Dear colleague,

The noise in the difference of your two photocurrents, in units of shot noise, is

$$S_x(\Omega)=1-\frac{\eta}{1+(\Omega/2\gamma)^2},$$

where $\Omega$ is the angular analysis frequency, $\gamma$ the amplitude decay rate of the signal and idler modes, and $\eta$ the probability that a photon created in the cavity is counted. I derive this below, together with the spectrum of the phase difference, by linearising about the oscillating state. I then obtain the intensity result again without linearisation, and finish with numbers for a model of your optical parametric oscillator.

## Premises and conventions

1. Three cavity modes take part: pump $a_0$, signal $a_1$ and idler $a_2$, with $[a_j,a_k^\dagger]=\delta_{jk}$. Signal and idler are distinct modes, differing in polarisation or frequency. All three are on resonance, $\omega_0=\omega_1+\omega_2$, and each is described in a frame rotating at its own frequency.
2. In the rotating-wave approximation the crystal couples them through $H=i\hbar g\,(a_0a_1^\dagger a_2^\dagger-a_0^\dagger a_1a_2)$, with $g$ real and positive.
3. Damping is Markovian, and the oscillator is balanced: signal and idler have the same amplitude decay rate $\gamma=\gamma_c+\gamma_l$, where $\gamma_c$ belongs to the output coupler and $\gamma_l$ to internal loss. Photon numbers thus decay at $2\gamma$. The pump mode decays at $\gamma_0$ through its input mirror.
4. The fields $b_1,b_2$ entering through the coupler and $c_1,c_2$ entering through the loss channels are independent vacua, with $[b_j(t),b_j^\dagger(t')]=\delta(t-t')$ and likewise for $c_j$.
5. The pump input is $b_0=\beta+\delta b_0$. The amplitude $\beta$ is real and positive, the pump power is $P=\hbar\omega_0\beta^2$, and $\delta b_0$ is stationary noise of unspecified spectrum, independent of the four vacua.
6. Each beam falls on its own detector, and both detectors have efficiency $\eta_d$. With the escape efficiency $\eta_e=\gamma_c/\gamma$, I define $\eta=\eta_d\eta_e$.

For the fluctuation $\delta a$ of a cavity mode I use the quadratures $x=\delta a+\delta a^\dagger$ and $p=-i(\delta a-\delta a^\dagger)$. Those of a travelling field are defined in the same way and written $X$ and $Y$. Fourier transforms carry $e^{i\Omega t}$, so $d/dt$ becomes $-i\Omega$. Spectra are symmetrised and two-sided,

$$S(\Omega)=\int_{-\infty}^{\infty}d\tau\,e^{i\Omega\tau}\,\tfrac12\langle X(\tau)X(0)+X(0)X(\tau)\rangle .$$

For either quadrature of a vacuum input the symmetrised correlation is $\delta(\tau)$, so that $S=1$.

The Heisenberg equations of $H$, supplemented by the damping and input terms of input–output theory, are

$$\begin{aligned}
\dot a_1&=-\gamma a_1+g a_0a_2^\dagger+\sqrt{2\gamma_c}\,b_1+\sqrt{2\gamma_l}\,c_1,\\
\dot a_2&=-\gamma a_2+g a_0a_1^\dagger+\sqrt{2\gamma_c}\,b_2+\sqrt{2\gamma_l}\,c_2,\\
\dot a_0&=-\gamma_0a_0-g a_1a_2+\sqrt{2\gamma_0}\,b_0 .
\end{aligned}\tag{1}$$

The beams that leave the coupler are

$$b_j^{\rm out}=\sqrt{2\gamma_c}\,a_j-b_j,\qquad j=1,2.\tag{2}$$

## The oscillating state

Replace the operators in (1) by constant amplitudes $\alpha_j=|\alpha_j|e^{i\varphi_j}$ and drop the noise:

$$\gamma\alpha_1=g\alpha_0\alpha_2^*,\qquad \gamma\alpha_2=g\alpha_0\alpha_1^*,\qquad \gamma_0\alpha_0+g\alpha_1\alpha_2=\sqrt{2\gamma_0}\,\beta .$$

One solution has $\alpha_1=\alpha_2=0$ and $\alpha_0=\sqrt{2/\gamma_0}\,\beta$. Small signal and idler amplitudes about it evolve with the rates $-\gamma\pm g\alpha_0$, so it becomes unstable when $g\alpha_0$ exceeds $\gamma$. This defines the threshold and the pump parameter:

$$\beta_{\rm th}^2=\frac{\gamma_0\gamma^2}{2g^2},\qquad \sigma=\frac{\beta}{\beta_{\rm th}}=\sqrt{\frac{P}{P_{\rm th}}} .$$

For non-zero signal and idler, the first two stationary equations require $|\alpha_0|=\gamma/g$, $|\alpha_1|=|\alpha_2|\equiv\alpha$ and $\varphi_1+\varphi_2=\varphi_0$. Both terms on the left of the third equation then have the phase $\varphi_0$, and since $\beta$ is positive, $\varphi_0=0$. Its modulus reads $\gamma_0\gamma/g+g\alpha^2=\sigma\gamma_0\gamma/g$. For $\sigma>1$ the photon number $n$ in each mode and the output flux $\Phi$ of each beam are therefore

$$n=\alpha^2=\frac{2\beta_{\rm th}^2(\sigma-1)}{\gamma},\qquad \Phi=2\gamma_c n=4\eta_e\beta_{\rm th}^2(\sigma-1).\tag{3}$$

Two properties of this state carry the rest of the argument. The gain $g\alpha_0$ is clamped at $\gamma$, whatever the pump power. The phase difference $\psi=\varphi_1-\varphi_2$ is left undetermined, because the substitution $a_1\to a_1e^{i\theta}$, $a_2\to a_2e^{-i\theta}$, applied to the input fields as well, changes neither (1) nor the statistics of the vacua. I use this symmetry to choose $\psi=0$ at the start of the observation.

## Linearised fluctuations

Put $a_{1,2}=\alpha+\delta a_{1,2}$ and $a_0=\gamma/g+\delta a_0$. I now add the premise that the fluctuations are small compared with these mean amplitudes, which requires $n\gg1$, and drop their products. The signal equation becomes

$$\delta\dot a_1=-\gamma\,\delta a_1+\gamma\,\delta a_2^\dagger+g\alpha\,\delta a_0+\sqrt{2\gamma_c}\,b_1+\sqrt{2\gamma_l}\,c_1,$$

and the idler equation follows by exchanging 1 and 2. Adding and subtracting the adjoint equation gives

$$\begin{aligned}
\dot x_1&=-\gamma(x_1-x_2)+g\alpha x_0+\sqrt{2\gamma_c}\,X_{b1}+\sqrt{2\gamma_l}\,X_{c1},\\
\dot p_1&=-\gamma(p_1+p_2)+g\alpha p_0+\sqrt{2\gamma_c}\,Y_{b1}+\sqrt{2\gamma_l}\,Y_{c1}.
\end{aligned}$$

Introduce $x_\pm=(x_1\pm x_2)/\sqrt2$ and $p_\pm=(p_1\pm p_2)/\sqrt2$, and the same combinations of the inputs. This transformation is orthogonal, so the new inputs are again independent vacua of unit spectrum.

The sums couple to the pump, whose fluctuation obeys $\delta\dot a_0=-\gamma_0\delta a_0-g\alpha(\delta a_1+\delta a_2)+\sqrt{2\gamma_0}\,\delta b_0$. With $\kappa=\sqrt2\,g\alpha$, the drift matrices of the pairs $(x_+,x_0)$ and $(p_+,p_0)$ are

$$\begin{pmatrix}0&\kappa\\-\kappa&-\gamma_0\end{pmatrix},\qquad\begin{pmatrix}-2\gamma&\kappa\\-\kappa&-\gamma_0\end{pmatrix}.$$

For $\sigma>1$ each has a negative trace and a positive determinant, so these four quadratures are damped.

The pump fluctuation enters signal and idler with the same coefficient $g\alpha$ and cancels in the differences. Writing $X_b,X_c,Y_b,Y_c$ for the difference combinations of the inputs, we are left with

$$\dot x_-=-2\gamma x_-+\sqrt{2\gamma_c}\,X_b+\sqrt{2\gamma_l}\,X_c,\tag{4}$$

$$\dot p_-=\sqrt{2\gamma_c}\,Y_b+\sqrt{2\gamma_l}\,Y_c.\tag{5}$$

Neither equation contains $\sigma$ or $\delta b_0$. The clamped gain doubles the damping of $x_-$ and cancels the damping of $p_-$.

## The intensity difference

To first order, the photon flux of beam $j$ is $\Phi+\sqrt\Phi\,X_j^{\rm out}$. The flux difference is then $\sqrt{2\Phi}\,X_-^{\rm out}$, and its spectrum is $2\Phi$ times that of $X_-^{\rm out}$. Two independent coherent beams of the same flux give $2\Phi$, so the spectrum of $X_-^{\rm out}$ is the difference noise in units of shot noise.

Solving (4) in the frequency domain and inserting the result in (2) gives

$$X_-^{\rm out}=\frac{(i\Omega-2\gamma_l)\,X_b+2\sqrt{\gamma_c\gamma_l}\,X_c}{2\gamma-i\Omega},$$

where I used $2\gamma_c-2\gamma=-2\gamma_l$. The two inputs are independent and have unit spectra, so the squared moduli of their coefficients add:

$$S_x^{\rm out}=\frac{\Omega^2+4\gamma_l^2+4\gamma_c\gamma_l}{\Omega^2+4\gamma^2}=1-\frac{4\gamma\gamma_c}{\Omega^2+4\gamma^2}.$$

The last step uses $4\gamma_l^2+4\gamma_c\gamma_l=4\gamma\gamma_l=4\gamma^2-4\gamma\gamma_c$.

A detector of efficiency $\eta_d$ acts as a beam splitter that mixes in a further vacuum $X_v$, replacing $X$ by $\sqrt{\eta_d}\,X+\sqrt{1-\eta_d}\,X_v$. A spectrum $S$, normalised to the shot noise of the detected light, thus becomes $\eta_dS+1-\eta_d$. With $4\gamma\gamma_c=4\gamma^2\eta_e$ we obtain

$$\boxed{S_x(\Omega)=1-\frac{\eta}{1+(\Omega/2\gamma)^2}}\tag{6}$$

You should therefore see a Lorentzian dip below shot noise, with floor $1-\eta$ and half its depth at $\Omega=2\gamma$. Pump power and pump noise affect neither the depth nor the width.

## The phase difference

A small phase excursion of mode $j$ is $\varphi_j=p_j/2\alpha$, so $\psi=p_-/\sqrt{2n}$. According to (5), $p_-$ is the time integral of white noise of strength $2\gamma_c+2\gamma_l=2\gamma$, and the variance of its increment over a time $t$ is $2\gamma t$. Hence

$$\big\langle[\psi(t)-\psi(0)]^2\big\rangle=\frac{\gamma t}{n}.\tag{7}$$

The expansion about $\psi=0$ holds for $t\ll n/\gamma$. By the phase symmetry, however, it can be restarted about the current value of $\psi$ after each short interval. Successive increments are independent and their variances add, so (7) extends to longer times: the phase difference diffuses freely.

Suppose you record the phase quadrature of each beam by homodyne detection, with efficiency $\eta_d$ and with references set by the mean phases at the start of the record. For a record much shorter than $n/\gamma$, which restricts the analysis to $\Omega\gg\gamma/n$, equations (5) and (2) give

$$Y_-^{\rm out}=\frac{(2\gamma_c+i\Omega)\,Y_b+2\sqrt{\gamma_c\gamma_l}\,Y_c}{-i\Omega},\qquad S_p^{\rm out}=1+\frac{4\gamma\gamma_c}{\Omega^2}.$$

After detection this becomes

$$\boxed{S_p(\Omega)=1+\eta\left(\frac{2\gamma}{\Omega}\right)^2}\tag{8}$$

The excess over shot noise is the diffusion (7) seen in the frequency domain. The phase difference of the output beams is $Y_-^{\rm out}/\sqrt{2\Phi}$, and its spectrum is $S_p^{\rm out}/2\Phi=1/2\Phi+\gamma/(n\Omega^2)$. The second term is the spectrum of a random walk whose variance grows at the rate $\gamma/n$.

With $u=\Omega/2\gamma$, the product of (6) and (8) is

$$S_xS_p=\frac{(u^2+1-\eta)(u^2+\eta)}{u^2(1+u^2)}=1+\frac{\eta(1-\eta)}{u^2(1+u^2)}.\tag{9}$$

The uncertainty relation $S_xS_p\ge1$ for conjugate quadratures is satisfied, and for $\eta=1$ it is an equality.

## The intensity result without linearisation

Equation (6) also holds for records longer than $n/\gamma$ and for large pump fluctuations. To show this I drop the premise of small fluctuations and let the pump noise be a stationary classical modulation of $\beta$ of any size. I assume a stationary state in which the photon numbers have finite second moments.

Let $n_j=a_j^\dagger a_j$ and $N=n_1-n_2$. Since $H$ creates and destroys signal and idler photons in pairs, it commutes with $N$. So do the operators that drive and damp the pump mode. In the master equation equivalent to (1), a function of $N$ therefore changes through signal and idler decay alone. A signal photon leaves at the rate $2\gamma n_1$ and lowers $N$ by one; an idler photon leaves at the rate $2\gamma n_2$ and raises it by one:

$$\frac{d}{dt}\langle f(N)\rangle=2\gamma\big\langle n_1[f(N-1)-f(N)]+n_2[f(N+1)-f(N)]\big\rangle .$$

This holds for each realisation of the pump modulation, and hence for the average. Choosing $f=N$ and $f=N^2$ gives

$$\frac{d\langle N\rangle}{dt}=-2\gamma\langle N\rangle,\qquad \frac{d\langle N^2\rangle}{dt}=-4\gamma\langle N^2\rangle+2\gamma\langle n_1+n_2\rangle .\tag{10}$$

In the stationary state, then, $\langle n_1\rangle=\langle n_2\rangle\equiv\bar n$ and $\langle N^2\rangle=\bar n$.

Each intracavity photon produces counts at the rate $r=2\gamma_c\eta_d=2\gamma\eta$. For vacuum inputs, Glauber's photodetection formula gives the correlation of the difference count rate $J$ as

$$\langle J(\tau)J(0)\rangle=2r\bar n\,\delta(\tau)+r^2G(|\tau|),$$

$$G(\tau)=\langle a_1^\dagger(0)N(\tau)a_1(0)\rangle-\langle a_2^\dagger(0)N(\tau)a_2(0)\rangle .$$

At equal times $a_1^\dagger Na_1=n_1(N-1)$ and $a_2^\dagger Na_2=n_2(N+1)$, so $G(0)=\langle N^2\rangle-2\bar n=-\bar n$. By the quantum regression theorem for Markovian damping, $G$ decays as $\langle N\rangle$ does in (10), so $G(\tau)=-\bar n\,e^{-2\gamma\tau}$. The Fourier transform of $e^{-2\gamma|\tau|}$ is $4\gamma/(4\gamma^2+\Omega^2)$. Dividing the spectrum of $J$ by the shot noise $2r\bar n$ gives

$$S_x=1-\frac{2\gamma r}{4\gamma^2+\Omega^2}=1-\frac{\eta}{1+(\Omega/2\gamma)^2}.$$

The pump enters this calculation through $\bar n$, which has cancelled, and (6) is recovered.

## Numbers for a type-II KTP oscillator

For your oscillator pumped at 532 nm I take signal and idler to be the two orthogonal polarisations, both at 1064 nm, separated by a polarising beam splitter. The following parameters are assumed, so the results are those of the model and are not properties of KTP:

- coupler rate $\gamma_c/2\pi$ = 9 MHz and loss rate $\gamma_l/2\pi$ = 1 MHz;
- detector efficiency $\eta_d$ = 0.95;
- threshold power $P_{\rm th}$ = 25 mW, which fixes the combination $\gamma_0/g^2$.

These give $\eta_e$ = 0.90 and $\eta$ = 0.855. At a pump power of 100 mW we have $\sigma$ = 2.0, and (3) gives $n$ = 2.13 × 10⁹ photons per mode and 45 mW in each output beam. By (7), the variance of the phase difference reaches one square radian after $n/\gamma$ = 33.9 s. At the lowest frequency in the table, $\Omega n/\gamma$ = 4.3 × 10⁸, so the condition $\Omega\gg\gamma/n$ for (8) is met. Equations (6), (8) and (9) give:

| $\Omega/2\pi$ (MHz) | $S_x$ | $10\log_{10}S_x$ (dB) | $S_p$ | $S_xS_p$ |
|---|---|---|---|---|
| 2 | 0.153 | -8.1 | 86.5 | 13.275 |
| 5 | 0.195 | -7.1 | 14.7 | 2.867 |
| 20 | 0.573 | -2.4 | 1.85 | 1.062 |
| 60 | 0.914 | -0.4 | 1.09 | 1.001 |

If you change the pump power, the output power and the diffusion time both scale as $\sigma-1$, while the entries of the table stay the same. The intensity-difference noise of this model has half its full suppression at 20 MHz and tends at low frequency to 0.145 of shot noise, which is 8.4 dB below it.

The analysis frequency $\Omega/2\pi$ is varied in the plot, which shows the spectra (6) and (8) and their product (9) on logarithmic axes, with $\eta$ = 0.855 and $\gamma/2\pi$ = 10 MHz held fixed. Below $\Omega=2\gamma$ the intensity-difference noise levels off at the floor $1-\eta$, while the phase-difference noise keeps rising as $1/\Omega^2$; well above it both return to shot noise. The product stays above the uncertainty limit of 1 and approaches it at high frequency.

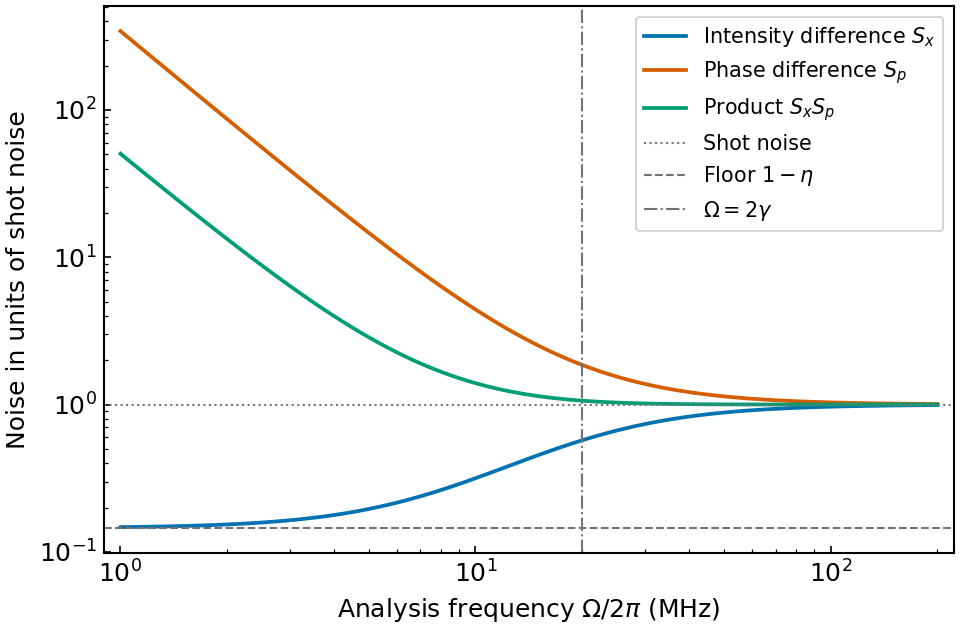

